# Pairing against a stronger repulsion: the Tolmachev–Morel–Anderson pseudopotential

An attraction between electrons that acts in a narrow energy window can open a superconducting gap against a stronger repulsion that acts in a wide window. The repulsion enters the gap with a reduced strength $\mu^*$, the Tolmachev–Morel–Anderson pseudopotential. The first derivation below finds $\mu^*$ by solving the gap equation. The second removes the high-energy states by perturbation theory and then minimises the energy of the states that remain.

## The two-square-well model

A *level* $k$ means the two one-electron states $(\mathbf k\uparrow)$ and $(-\mathbf k\downarrow)$. Their common energy $\xi_k$ is measured from the chemical potential. The band extends from $-E_F$ to $E_F$ with a constant number $N$ of levels per unit energy, so $N$ is the density of states of the whole sample for one spin direction. Sums over levels become $N\int d\xi$. The temperature is zero.

The Debye energy $E_D=\hbar\omega_D$ is smaller than $E_F$ and divides the band into *inner* levels, with $|\xi|<E_D$, and *outer* levels, with $E_D<|\xi|<E_F$.

Let $n_k$ count the electrons in level $k$. The operator $b_k=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}$, a product of two electron annihilation operators, removes a pair from that level, and $b_k^\dagger$ adds one. Define

$$P=\sum_{\text{all }k}b_k,\qquad P_{\rm in}=\sum_{\text{inner }k}b_k .$$

The Hamiltonian is

$$H=\sum_k\xi_k n_k+U\,P^\dagger P-V\,P_{\rm in}^\dagger P_{\rm in},\qquad U,V>0. \tag{1}$$

The Coulomb repulsion $U$ moves a pair between any two levels of the band. The phonon-mediated attraction $V$ moves a pair between two inner levels. These are the two square wells. Their dimensionless strengths are

$$\mu=NU,\qquad \lambda=NV,$$

so $\mu$ here is a coupling constant and not the chemical potential. The sample is taken to be large: $N\to\infty$ at fixed $\lambda$ and $\mu$, which makes $U$ and $V$ proportional to $1/N$.

A paired state is a superposition of different numbers of pairs, in which the pair amplitudes $\langle b_k\rangle$ are nonzero. We take them to be real. The gap parameters of the inner and outer levels are defined by

$$\Delta=V\langle P_{\rm in}\rangle-U\langle P\rangle,\qquad \Delta_h=-U\langle P\rangle, \tag{2}$$

where $h$ stands for high energy. The overall sign is chosen so that $\Delta>0$.

With the abbreviations

$$L=\ln\frac{E_F}{\hbar\omega_D},\qquad \mu^*=\frac{\mu}{1+\mu L},\qquad g=\lambda-\mu^*, \tag{3}$$

the result to be derived is

$$\boxed{\;\Delta=2\hbar\omega_D\exp\!\left(-\frac{1}{\lambda-\mu^*}\right),\qquad \frac{\Delta_h}{\Delta}=-\frac{\mu^*}{\lambda-\mu^*}\;} \tag{4}$$

under the conditions $g>0$, $e^{-2/g}\ll1$ and $|\Delta_h|\ll E_D$.

## First derivation: the self-consistent gap equation

### One level in a pair field

Write each pair operator as its mean value plus a fluctuation, and drop the products of two fluctuations. This mean-field step replaces $P^\dagger P$ by $\langle P\rangle(P+P^\dagger)-\langle P\rangle^2$, and likewise for $P_{\rm in}$. Apart from a constant, Eq. (1) becomes a sum over independent levels,

$$H_{\rm MF}=\sum_k\left[\xi_k n_k-\Delta_k\,(b_k+b_k^\dagger)\right].$$

By Eq. (2), $\Delta_k=\Delta$ for an inner level and $\Delta_k=\Delta_h$ for an outer one.

The field $\Delta_k$ mixes the empty and the doubly occupied state of a level. In the basis of these two states the level has the Hamiltonian matrix

$$\begin{pmatrix}0&-\Delta_k\\-\Delta_k&2\xi_k\end{pmatrix},$$

with eigenvalues $\xi_k\pm E_k$, where $E_k=\sqrt{\xi_k^2+\Delta_k^2}$. The two singly occupied states do not mix and have the energy $\xi_k$. The ground state therefore has the energy $\xi_k-E_k$, and an unpaired electron costs $E_k$. For $\Delta<E_D$ the smallest such cost is $\Delta$, reached at $\xi_k=0$, so $\Delta$ is the gap of the excitation spectrum.

The ground-state eigenvector is proportional to $(\xi_k+E_k,\ \Delta_k)$. The pair amplitude is the product of its two normalised components:

$$\langle b_k\rangle=\frac{(\xi_k+E_k)\,\Delta_k}{(\xi_k+E_k)^2+\Delta_k^2}=\frac{\Delta_k}{2E_k}. \tag{5}$$

### Closing the loop

The amplitudes (5) must reproduce the fields (2) that caused them. Sum Eq. (5) over the inner and the outer levels separately. Positive and negative $\xi$ contribute equally, which cancels the factor $1/2$:

$$\langle P_{\rm in}\rangle=NA\,\Delta,\qquad \langle P\rangle=NA\,\Delta+NB\,\Delta_h ,$$

where

$$A=\int_0^{E_D}\frac{d\xi}{\sqrt{\xi^2+\Delta^2}}=\operatorname{arsinh}\frac{E_D}{\Delta}, \tag{6}$$

$$B=\int_{E_D}^{E_F}\frac{d\xi}{\sqrt{\xi^2+\Delta_h^2}}=\operatorname{arsinh}\frac{E_F}{|\Delta_h|}-\operatorname{arsinh}\frac{E_D}{|\Delta_h|}. \tag{7}$$

Inserting these sums in Eq. (2) gives the zero-temperature gap equation, which here has two components:

$$\Delta=(\lambda-\mu)A\,\Delta-\mu B\,\Delta_h, \tag{8}$$

$$\Delta_h=-\mu A\,\Delta-\mu B\,\Delta_h. \tag{9}$$

### Eliminating the outer gap

Collect the terms in $\Delta_h$ in Eq. (9):

$$\Delta_h=-\mu_B A\,\Delta,\qquad \mu_B=\frac{\mu}{1+\mu B}. \tag{10}$$

Since $A$ and $B$ are positive, $\Delta_h$ has the sign opposite to $\Delta$. The last term of Eq. (8) is then positive: repulsive scattering from the outer levels adds to the inner gap.

Subtracting Eq. (9) from Eq. (8) removes the repulsion and leaves $\Delta-\Delta_h=\lambda A\Delta$. Substitute Eq. (10) and divide by $\Delta$ to obtain

$$1=(\lambda-\mu_B)\,A .$$

This fixes $A$. Equations (6) and (10) then give

$$\Delta=\frac{E_D}{\sinh\left[1/(\lambda-\mu_B)\right]},\qquad \frac{\Delta_h}{\Delta}=-\frac{\mu_B}{\lambda-\mu_B}. \tag{11}$$

These relations are still implicit, because $B$ depends on $\Delta_h$.

### The weak-coupling form

The inequality $1-z/2\le(1+z)^{-1/2}\le1$, valid for $z\ge0$, gives with $z=\Delta_h^2/\xi^2$

$$0\le\frac1\xi-\frac{1}{\sqrt{\xi^2+\Delta_h^2}}\le\frac{\Delta_h^2}{2\xi^3}.$$

Integrate from $E_D$ to $E_F$. The integral of $1/\xi$ is $L$, so

$$0\le L-B\le\frac{\Delta_h^2}{4E_D^2}. \tag{12}$$

For $|\Delta_h|\ll E_D$ we may therefore replace $B$ by $L$, which turns $\mu_B$ into $\mu^*$. Equation (11) becomes

$$\Delta=\frac{E_D}{\sinh(1/g)}=\frac{2E_D\,e^{-1/g}}{1-e^{-2/g}},\qquad \frac{\Delta_h}{\Delta}=-\frac{\mu^*}{g}. \tag{13}$$

For $e^{-2/g}\ll1$ the denominator $1-e^{-2/g}$ can be replaced by 1, and Eq. (4) follows. The two conditions are compatible: Eq. (13) gives $|\Delta_h|/E_D=\mu^*/[g\sinh(1/g)]$, which tends to zero as $g\to0$.

The threshold follows without replacing $B$ by $L$. A positive $A$ requires $\lambda>\mu_B$, and $B\le L$ implies $\mu_B\ge\mu^*$. Hence Eqs. (8) and (9) have no paired solution for $\lambda\le\mu^*$.

## Second derivation: shrinking the band and minimising the energy

This route starts again from Eq. (1) and does not use the gap equation. It removes the outer levels one at a time and adjusts the repulsion so that the remaining levels feel the effect of those removed.

### Removing one level

Suppose that the band has been narrowed to $|\xi|\le W$, with $W>E_D$. Call the repulsion at this stage $U_W$, and the sum of $b_k$ over the levels still present $P_W$. Pick a level $k$ at the edge, $|\xi_k|=W$, and write $P_W=P'+b_k$. Then

$$U_WP_W^\dagger P_W=U_WP'^\dagger P'+U_W\left(b_k^\dagger P'+P'^\dagger b_k\right)+U_W\,b_k^\dagger b_k .$$

The last term shifts the energy of one pair by $U_W$, which vanishes as $1/N$. The middle term exchanges pairs between the edge level and the rest, and we treat it as a perturbation. The attraction does not contain this $b_k$, so $V$ is carried along unchanged.

Without the perturbation the edge level is empty if $\xi_k=+W$ and full if $\xi_k=-W$. Reversing its occupation costs $2W$ in either case. We take as a premise that $P'$ and $P'^\dagger$ remove and add a pair at the chemical potential, where it has zero energy. The intermediate state then lies $2W$ above the initial one, and second-order perturbation theory adds to the Hamiltonian of the remaining levels

$$-\frac{U_W^2}{2W}\,P'^\dagger P'\quad(\xi_k=+W),\qquad -\frac{U_W^2}{2W}\,P'P'^\dagger\quad(\xi_k=-W).$$

In the first process a pair visits the empty level and returns. In the second a pair leaves the full level, which is then refilled.

The two operator orders differ by the commutator $[P',P'^\dagger]=\sum_{k'}(1-n_{k'})$, summed over the remaining levels. Apart from a constant, this term shifts each one-electron energy by $U_W^2/2W$, which is of order $1/N^2$. The number of levels to be removed is of order $N$, so the accumulated shift vanishes as $1/N$.

Both kinds of edge level thus leave a Hamiltonian of the original form, with the weaker repulsion

$$U'=U_W\left(1-\frac{U_W}{2W}\right). \tag{14}$$

### The flow of the repulsion

Lowering the cutoff by a small amount $\delta W$ removes $2N\,\delta W$ levels, half at each band edge. By Eq. (14) the coupling $\mu_W=NU_W$ changes by $-\mu_W^2\,\delta W/W$. In terms of $\ell=\ln(E_F/W)$, which grows as the band narrows,

$$\frac{d\mu_W}{d\ell}=-\mu_W^2,\qquad\text{or}\qquad\frac{d}{d\ell}\,\frac{1}{\mu_W}=1 .$$

The flow starts from $\mu_W=\mu$ at $\ell=0$, so $1/\mu_W=1/\mu+\ell$. It ends at $W=E_D$, where $\ell=L$ and the repulsion has the value

$$\mu^*=\frac{1}{1/\mu+L}=\frac{\mu}{1+\mu L}. \tag{15}$$

The pseudopotential is therefore the repulsion that belongs to a band cut off at the Debye energy. Both interactions now act on the same levels and can be added:

$$H_{\rm eff}=\sum_{\text{inner }k}\xi_kn_k-\frac gN\,P_{\rm in}^\dagger P_{\rm in},\qquad g=\lambda-\mu^*. \tag{16}$$

### The lowest energy of the narrow band

Take the Bardeen–Cooper–Schrieffer (BCS) product state, with one angle for each inner level:

$$|\Psi\rangle=\prod_k\left(\cos\frac{\theta_k}{2}+\sin\frac{\theta_k}{2}\,b_k^\dagger\right)|0\rangle ,$$

where $|0\rangle$ has all levels empty. In this state $\langle n_k\rangle=1-\cos\theta_k$ and $\langle b_k\rangle=\tfrac12\sin\theta_k$. Measured from the filled Fermi sea, its energy is

$$\mathcal E=K-\frac gN\langle P_{\rm in}\rangle^2,\qquad K=\sum_k\left(|\xi_k|-\xi_k\cos\theta_k\right).$$

The interaction terms that involve the same level twice have been dropped, because their sum stays finite while $\mathcal E$ grows as $N$.

First minimise the kinetic energy $K$ at a fixed value of $\langle P_{\rm in}\rangle$, using a Lagrange multiplier $2s$ with $s>0$. In $K-2s\langle P_{\rm in}\rangle$ each angle appears in the combination $-\xi_k\cos\theta_k-s\sin\theta_k$, which is lowest for

$$\cos\theta_k=\frac{\xi_k}{\sqrt{\xi_k^2+s^2}},\qquad\sin\theta_k=\frac{s}{\sqrt{\xi_k^2+s^2}} .$$

With $a=\operatorname{arsinh}(E_D/s)$, integration over the inner levels gives

$$\langle P_{\rm in}\rangle=Nsa,\qquad K=N\left(E_D^2-E_D\sqrt{E_D^2+s^2}+s^2a\right).$$

Since $E_D/\sqrt{E_D^2+s^2}=\tanh a$, the derivatives are

$$\frac{d\langle P_{\rm in}\rangle}{ds}=N(a-\tanh a),\qquad \frac{dK}{ds}=2Ns\,(a-\tanh a).$$

The factor $a-\tanh a$ is positive. As $s$ runs from zero to infinity, $\langle P_{\rm in}\rangle$ therefore rises from zero to its largest possible value $NE_D$, and the remaining minimisation is one over $s$:

$$\frac{d\mathcal E}{ds}=2Ns\,(a-\tanh a)\,(1-ga). \tag{17}$$

The quantity $a$ falls steadily from infinity to zero as $s$ grows. For $g\le0$ the derivative is positive throughout, and the Fermi sea, $s=0$, has the lowest energy. For $g>0$ the derivative is negative at small $s$, so the Fermi sea is unstable against pairing. The energy then has a single minimum, at $a=1/g$:

$$s_0=\frac{E_D}{\sinh(1/g)},\qquad \frac gN\langle P_{\rm in}\rangle=s_0. \tag{18}$$

At this minimum the terms $s^2a$ and $gs^2a^2$ cancel, and

$$\mathcal E=-NE_D\left(\sqrt{E_D^2+s_0^2}-E_D\right),$$

which tends to $-\tfrac12Ns_0^2$ for $s_0\ll E_D$.

### The excitation gap

To identify $s_0$, place a single electron in level $k$. This electron has the energy $\xi_k$, and its level no longer takes part in pair scattering. Before the change, that level contributed to the energy

$$\xi_k(1-\cos\theta_k)-\frac gN\langle P_{\rm in}\rangle\sin\theta_k=\xi_k-\sqrt{\xi_k^2+s_0^2}.$$

The other angles need no readjustment to first order, because the energy is stationary with respect to them. The unpaired electron thus costs $\sqrt{\xi_k^2+s_0^2}$, and $s_0$ is the excitation gap.

### Recovering the outer levels

The perturbation that produced Eq. (14) also mixes the reversed occupation into the edge level. To first order this gives the level a pair amplitude

$$\langle b_k\rangle=-\frac{U_W\langle P'\rangle}{2W} \tag{19}$$

for either sign of $\xi_k$. Adding it to $\langle P'\rangle$ and using Eq. (14), we find

$$U_W\langle P_W\rangle=U_W\left(1-\frac{U_W}{2W}\right)\langle P'\rangle=U'\langle P'\rangle .$$

The product of the repulsion and the summed pair amplitude is the same before and after each removal. Its values at $W=E_F$ and at $W=E_D$ are therefore equal:

$$U\langle P\rangle=\frac{\mu^*}{N}\langle P_{\rm in}\rangle. \tag{20}$$

Insert this in the definitions (2) and use Eq. (18):

$$\Delta=\frac{\lambda-\mu^*}{N}\langle P_{\rm in}\rangle=s_0,\qquad \Delta_h=-\frac{\mu^*}{N}\langle P_{\rm in}\rangle=-\frac{\mu^*}{\lambda-\mu^*}\,\Delta .$$

For $e^{-2/g}\ll1$, Eq. (18) gives $s_0=2E_De^{-1/g}$. Both parts of Eq. (4) are recovered.

## What each route assumes

**Both routes** rest on the Hamiltonian (1). It contains spin-singlet pairs of zero total momentum, a constant density of states in a band symmetric about the chemical potential, and two interactions that are constant up to sharp cutoffs. The phonons enter through $V$ and $E_D$, and the energies $\xi_k$ are fixed inputs. Both routes take zero temperature, a large sample and real pair amplitudes. Both use $e^{-2/g}\ll1$ in the last step, to replace the hyperbolic sine by an exponential.

**The gap-equation route** assumes in addition that products of fluctuations can be dropped, for inner and outer levels alike. It makes no expansion in $\lambda$, $\mu$ or $\Delta_h$ up to Eq. (11). The condition $|\Delta_h|\ll E_D$ enters afterwards, and Eq. (12) bounds the resulting error in $B$. This route finds a self-consistent state without comparing its energy with that of the Fermi sea.

**The band-shrinking route** has three premises of its own:

1. The intermediate states lie $2W$ above the initial state, because the remaining levels give or take a pair at the chemical potential.
2. Second-order perturbation theory suffices for each outer level. Its matrix element $U_W\langle P'\rangle$ equals $|\Delta_h|$ in a large sample, by Eq. (20), and must be small compared with $W$ down to $W=E_D$. The condition $|\Delta_h|\ll E_D$ thus enters from the start.
3. The ground state of the inner levels is sought among BCS product states.

Within these premises the second route shows that the paired state lies below the Fermi sea for every $g>0$. Neither route requires a small $\mu$: the first keeps it to all orders in Eq. (10), and the second sums the steps (14), each of relative size $1/N$.

## Consequences and a numerical example

Equation (20) can be written as $\langle P\rangle=\langle P_{\rm in}\rangle/(1+\mu L)$. The outer amplitudes, with their reversed sign, cancel the fraction $\mu L/(1+\mu L)$ of the inner amplitude on which the repulsion would otherwise act. The attraction acts on $\langle P_{\rm in}\rangle$ and is not subject to this cancellation.

Equation (15) shows that $\mu^*$ is smaller than both $\mu$ and $1/L$. The pairing condition $\lambda>\mu^*$ is equivalent to $\lambda>\mu(1-\lambda L)$. For $\lambda L<1$ it requires $\mu<\lambda/(1-\lambda L)$, and for $\lambda L\ge1$ it holds at any finite repulsion.

Consider a model metal with the energy scales of aluminium. The Fermi energy is given as 11.7 eV. The Debye temperature is $\Theta_D$ = 428 K (compiled value, listed by Wikipedia), so $\hbar\omega_D=k_B\Theta_D$ = 36.9 meV, with $k_B$ the Boltzmann constant. Then $L$ = 5.76, and $\mu^*$ stays below $1/L$ = 0.174.

Assume the couplings $\lambda$ = 0.3 and $\mu$ = 0.5. The numbers that follow depend on these assumed values and belong to the model. Since $\mu>\lambda$, every pair-scattering matrix element in Eq. (1) is repulsive, and with equal cutoffs ($L=0$) there would be no paired solution. With the two cutoffs above, $\mu^*$ = 0.129 and $g$ = 0.171. Equation (4) gives $\Delta$ = 0.214 meV and $\Delta_h$ = −0.161 meV. The outer levels cancel 74 percent of the inner pair amplitude.

The two quantities required to be small are $e^{-2/g}$ = 8.4 × 10⁻⁶ and $|\Delta_h|/E_D$ = 0.0044. A numerical solution of Eqs. (6) to (9), without either weak-coupling step, gives a gap that differs from Eq. (4) by the fraction 5.7 × 10⁻⁶.

The table keeps $\lambda$ fixed and applies Eqs. (3) and (4) to several assumed repulsions.

| $\mu$ | $\mu^*$ | $\Delta$ (meV) | $\Delta_h/\Delta$ |
|---|---|---|---|
| 0.1 | 0.0635 | 1.08 | −0.268 |
| 0.2 | 0.0929 | 0.589 | −0.449 |
| 0.5 | 0.129 | 0.214 | −0.753 |
| 2 | 0.160 | 0.0590 | −1.14 |
| $\to\infty$ | 0.174 | 0.0270 | −1.37 |

Here $\lambda L$ = 1.73 exceeds 1, so the gap of the model stays finite as the repulsion grows without bound. In the last two rows $\mu^*>\lambda/2$, and the reversed outer gap is larger in magnitude than the gap at the Fermi level.

How much of the gap survives as the repulsion grows? The plot shows $\Delta$ and $|\Delta_h|$ from Eq. (4) against $\mu$, with $\lambda$ = 0.3, $L$ = 5.76 and $\hbar\omega_D$ = 36.9 meV held fixed. The gap $\Delta$ falls smoothly through $\mu=\lambda$, where pairing would end for equal cutoffs, and levels off toward 0.0270 meV, while $|\Delta_h|$ passes through a maximum and exceeds $\Delta$ beyond $\mu$ = 1.10, where $\mu^*=\lambda/2$.

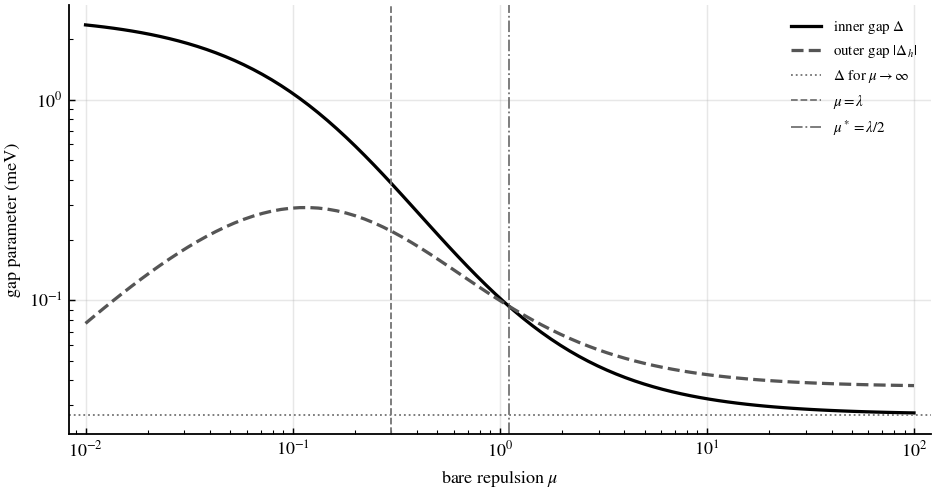

